# Choosing the absorption coefficient for the bottom of an EUV resist

## The problem

**Lecturer:** Here is the problem. A model organic EUV resist has thickness $T$ = 40 nm and an assumed absorption coefficient $\alpha_1$ = 5 µm⁻¹. Light of wavelength $\lambda$ = 13.5 nm arrives perpendicular to the film, with an incident dose $D$ = 30 mJ/cm² over a large, uniformly exposed area.

1. How many photons per unit volume are absorbed at the bottom of the film?
2. Which absorption coefficient makes that density greatest, if thickness and dose stay fixed? What fraction of the light does the film then absorb, and how does the bottom compare with the top?
3. By what factor does the bottom density rise, and which dose would give the original bottom density with the new coefficient?
4. Take a cube of edge $w$ = 5 nm resting on the bottom of the film. What are its mean number of absorbed photons and the relative fluctuation of that number, before and after the change? Which coefficient makes the mean number greatest?

**Student:** What am I allowed to assume about the optics?

**Lecturer:** Neither surface of the film reflects, and the film does not scatter. The coefficient is the same at every depth and stays constant during the exposure. Changing it leaves the thickness and the absence of reflection as they are. We count a photon at the place where it is absorbed, and we do not follow the electrons that it releases.

**Student:** And is the coefficient defined with base $e$ or base 10?

**Lecturer:** Base $e$. A thin layer of thickness $dz$ absorbs the fraction $\alpha\,dz$ of the photons that enter it.

## Solution, part 1: the density at the bottom

**Student:** The dose is an energy per area, but the question asks for photons. Where do I start?

**Lecturer:** With the energy of one photon:

$$E=\frac{hc}{\lambda}.$$

For the given wavelength this is 91.8 eV. The dose of 30 mJ/cm² equals 1872 eV/nm². Dividing the dose by the photon energy gives the number of incident photons per area,

$$F_0=\frac{D}{E},$$

which is 20.4 nm⁻². Since the top surface does not reflect, all of these photons enter the film.

**Student:** Can I multiply that by the coefficient and be done?

**Lecturer:** That product is the absorbed density at the top. Lower down, fewer photons are left. Let $F(z)$ be the number per area that reaches depth $z$, measured from the top. The layer between $z$ and $z+dz$ removes $\alpha F\,dz$ of them, so

$$\frac{dF}{dz}=-\alpha F,\qquad F(z)=F_0e^{-\alpha z}.$$

The number absorbed in the layer, per area, is $\alpha F\,dz$. Dividing by the layer thickness gives the number absorbed per volume:

$$n(z)=\alpha F_0e^{-\alpha z}.$$

**Student:** Let me check the units. The coefficient is an inverse length and $F_0$ an inverse area, so $n$ is an inverse volume. At the bottom, $z=T$, and

$$n_\mathrm{b}(\alpha)=\alpha F_0e^{-\alpha T}.$$

**Lecturer:** Now put in the numbers. The exponent needs both lengths in the same unit: 5 µm⁻¹ is 0.00500 nm⁻¹, and multiplying by 40 nm gives $\alpha_1T$ = 0.200, without a unit.

**Student:** Then the density is the product of 0.00500 nm⁻¹, 20.4 nm⁻² and the transmitted fraction 0.819. I get $n_\mathrm{b}$ = 0.0835 nm⁻³.

**Lecturer:** That answers part 1.

## Part 2: the best coefficient

**Student:** I object to the word "best". If the bottom is short of photons, shouldn't the film be made more transparent, so that more light gets there?

**Lecturer:** Light that gets there must also be absorbed there. The bottom density has two factors. The factor $e^{-\alpha T}$ says how much light arrives, and it falls as $\alpha$ grows. The factor $\alpha$ says how strongly the bottom layer captures what arrives, and it rises. In the limit $\alpha\to0$ all the light reaches the bottom and the absorbed density there is zero.

**Student:** Then why not go the other way and absorb as much as possible? The absorbed fraction of the whole film is

$$A=\frac{1}{F_0}\int_0^T n(z)\,dz=1-e^{-\alpha T},$$

and that keeps rising with $\alpha$.

**Lecturer:** It does, but $A$ counts the whole film. For large $\alpha$ the exponential factor in $n_\mathrm{b}$ falls faster than the factor $\alpha$ rises, so the bottom density returns to zero. Between the two limits there is a maximum. Differentiate with $T$ and $F_0$ held fixed:

$$\frac{dn_\mathrm{b}}{d\alpha}=F_0(1-\alpha T)e^{-\alpha T}.$$

**Student:** The exponential is positive, so the sign is that of $1-\alpha T$. The density rises while $\alpha T<1$ and falls when $\alpha T>1$. The maximum is therefore at

$$\alpha_\mathrm{opt}=\frac1T.$$

**Lecturer:** And because the sign changes once, from plus to minus, this is the greatest value over all positive $\alpha$. For a thickness of 40 nm, the coefficient is 0.0250 nm⁻¹, or 25 µm⁻¹.

**Student:** The dose and the wavelength have disappeared.

**Lecturer:** They enter through $F_0$, which multiplies the density at every $\alpha$ by the same number. They set the height of the maximum and leave its position alone.

**Student:** At the maximum, the absorbed fraction is $1-e^{-1}$, or 63.2 %. The ratio of bottom to top is

$$\frac{n(T)}{n(0)}=e^{-\alpha T}=e^{-1},$$

or 36.8 %. But with the original coefficient that ratio was 81.9 %. You have made the film less uniform and called it an improvement for the bottom!

**Lecturer:** The ratio compares the bottom with the top of the same film. The top has changed too. Its density is $\alpha F_0$, and it has grown by the factor $\alpha_\mathrm{opt}/\alpha_1$ = 5. The bottom receives a smaller share of a larger number. If uniformity were the goal, the ratio $e^{-\alpha T}$ would favour the smallest $\alpha$, and the absorbed density would vanish with it. The problem asks for density at the bottom, which is a different goal.

**Student:** I'd like to see both sides of the maximum before I believe it.

**Lecturer:** Keep the thickness and the dose, and evaluate the formulas for five coefficients. The first row is the original film, and the third is the optimum.

| $\alpha$ (µm⁻¹) | $\alpha T$ | Absorbed in film (%) | Bottom/top (%) | $n_\mathrm{b}$ (nm⁻³) |
|---|---|---|---|---|
| 5 | 0.200 | 18.1 | 81.9 | 0.0835 |
| 12.5 | 1/2 | 39.3 | 60.7 | 0.155 |
| 25 | 1 | 63.2 | 36.8 | 0.188 |
| 50 | 2 | 86.5 | 13.5 | 0.138 |
| 100 | 4 | 98.2 | 1.83 | 0.0373 |

**Student:** The last film absorbs the most light of all five, and its bottom density is the lowest in the table.

**Lecturer:** You can find where the gain over the original film is lost. Set $x=\alpha T$ and solve

$$xe^{-x}=\alpha_1T\,e^{-\alpha_1T}$$

for the root above $x=1$. It lies at $x$ = 2.86, which means a coefficient of 71.5 µm⁻¹. Beyond that value, the bottom absorbs fewer photons per volume than it did in the original film.

Which coefficients give the bottom a higher absorbed density than the original film has? The plot shows $n_\mathrm{b}$ against $\alpha$ for light of wavelength 13.5 nm, with the thickness held at 40 nm and the dose at 30 mJ/cm². The curve lies above the horizontal line of the original density between 5 µm⁻¹ and 71.5 µm⁻¹, and it peaks at $\alpha_\mathrm{opt}$, rising steeply before the peak and falling more slowly after it.

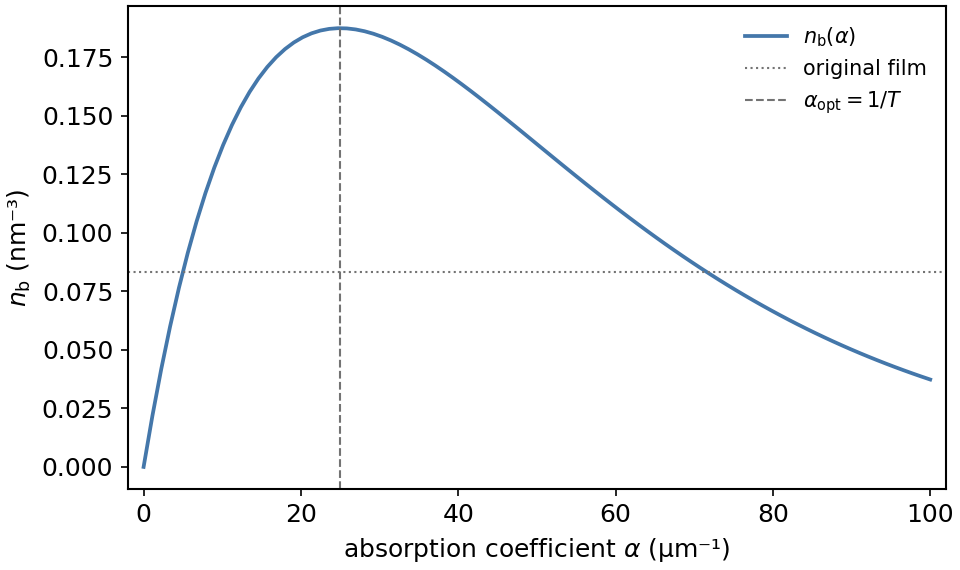

**Student:** Here is another objection. The condition is $\alpha T=1$. I could keep the resist at 5 µm⁻¹ and make the film 200 nm thick. Doesn't that satisfy it as well?

**Lecturer:** It satisfies the equation, but it answers another question. We held $T$ fixed and varied $\alpha$. If you hold $\alpha$ fixed and vary $T$, the derivative is

$$\frac{\partial n_\mathrm{b}}{\partial T}=-\alpha^2F_0e^{-\alpha T}<0.$$

Every increase in thickness lowers the bottom density. Your thick film would have 0.0375 nm⁻³ at the bottom, compared with 0.0835 nm⁻³ in the original one.

**Student:** So the condition selects a coefficient for a given thickness, and does not select a thickness for a given coefficient.

**Lecturer:** Yes. And if someone hands you a coefficient $a_{10}$ defined by $F(z)=F_0\,10^{-a_{10}z}$, convert it first. Since $\alpha=a_{10}\ln 10$, the optimum is then at $a_{10}T=1/\ln10$, or 0.434.

## Part 3: the gain and the dose

**Student:** The maximum density follows from $\alpha=1/T$:

$$n_\mathrm{b,opt}=\frac{F_0}{eT}.$$

With 20.4 nm⁻² and 40 nm, it is 0.188 nm⁻³.

**Lecturer:** Divide by the original density to get the gain:

$$G=\frac{n_\mathrm{b,opt}}{n_\mathrm{b}(\alpha_1)}=\frac{e^{\alpha_1T-1}}{\alpha_1T}.$$

**Student:** With $\alpha_1T$ = 0.200, the gain is $G$ = 2.25. But the coefficient went up by a factor of 5. Where did the rest go?

**Lecturer:** Into the layers above. The stronger capture contributes the factor 5, and the weaker transmission contributes the factor $e^{\alpha_1T-1}$, which is 0.449. Their product is $G$.

**Student:** And the bottom density is proportional to the dose, so I can spend the gain on a lower dose instead. The original bottom density needs

$$D'=\frac{D}{G},$$

which is 13.4 mJ/cm² in place of 30 mJ/cm².

**Lecturer:** That completes part 3.

## Part 4: counting photons in a cube

**Student:** I have been patient about "the bottom". It is a plane with no volume, and a plane absorbs no photons. How can its density tell me anything about noise?

**Lecturer:** That is why part 4 has a cube. A photon that falls on the area $w^2$ above the cube is absorbed in the cube if it survives to depth $T-w$ and is absorbed before depth $T$. The probability is

$$p(\alpha)=\int_{T-w}^{T}\alpha e^{-\alpha z}\,dz=e^{-\alpha(T-w)}-e^{-\alpha T}.$$

The mean number absorbed in the cube is therefore

$$N=F_0w^2p(\alpha).$$

**Student:** The units cancel, since $F_0$ is an inverse area. For the original film, $F_0w^2$ = 510 photons fall on the area above the cube, and the probability is 0.0207. So $N$ = 10.6. With $\alpha_\mathrm{opt}$ the probability is 0.0490, and $N$ = 25.0.

**Lecturer:** For the fluctuation we need one more premise: the photons arrive as a Poisson process, and each is absorbed independently of the others. Selecting events of a Poisson process independently, each with probability $p$, gives a Poisson number again. Its variance equals its mean, so the relative standard deviation is

$$\frac{\sqrt N}{N}=\frac{1}{\sqrt N}.$$

**Student:** That is 30.8 % before the change and 20.0 % after it.

**Lecturer:** The same distribution gives the probability that the cube absorbs no photon at all, $e^{-N}$. It falls from 2.6 × 10⁻⁵ to 1.4 × 10⁻¹¹.

**Student:** Those figures use the full dose. If I take the lower dose $D'$ from part 3, don't I lose the whole advantage in noise?

**Lecturer:** You lose most of it. At dose $D'$ the cube in the new film absorbs 11.1 photons on average, compared with 10.6 in the original film at dose $D$. The densities at the bottom plane are equal, but the cube extends upwards from that plane, and the density rises upwards more steeply in the film with the larger coefficient. The relative fluctuation is 30.0 %.

**Student:** Then the plane and the cube don't quite agree. Is $1/T$ still the best coefficient for the cube?

**Lecturer:** Find out by differentiating $p$:

$$\frac{dp}{d\alpha}=Te^{-\alpha T}-(T-w)e^{-\alpha(T-w)}=e^{-\alpha T}\left[T-(T-w)e^{\alpha w}\right].$$

The bracket starts positive at $\alpha=0$ and decreases as $\alpha$ grows. It passes through zero once, at the maximum of $p$.

**Student:** Setting the bracket to zero gives $e^{\alpha w}=T/(T-w)$, so

$$\alpha_\mathrm{cube}=\frac1w\ln\frac{T}{T-w}.$$

For 5 nm and 40 nm, this is 26.7 µm⁻¹. It is larger than the 25 µm⁻¹ that we found for the plane.

**Lecturer:** Now compare the counts. With $\alpha_\mathrm{cube}$ the mean number is 25.02, and with $1/T$ it is 24.97.

**Student:** So the shift of the coefficient by 6.83 % raises the mean count by 0.21 %. And if the cube shrinks?

**Lecturer:** Write $r=w/T$. Then

$$\alpha_\mathrm{cube}T=-\frac{\ln(1-r)}{r}\longrightarrow1\qquad(r\to0).$$

The result for a thin bottom slice is the limit of the result for a slice of finite thickness, and the condition $\alpha T=1$ returns.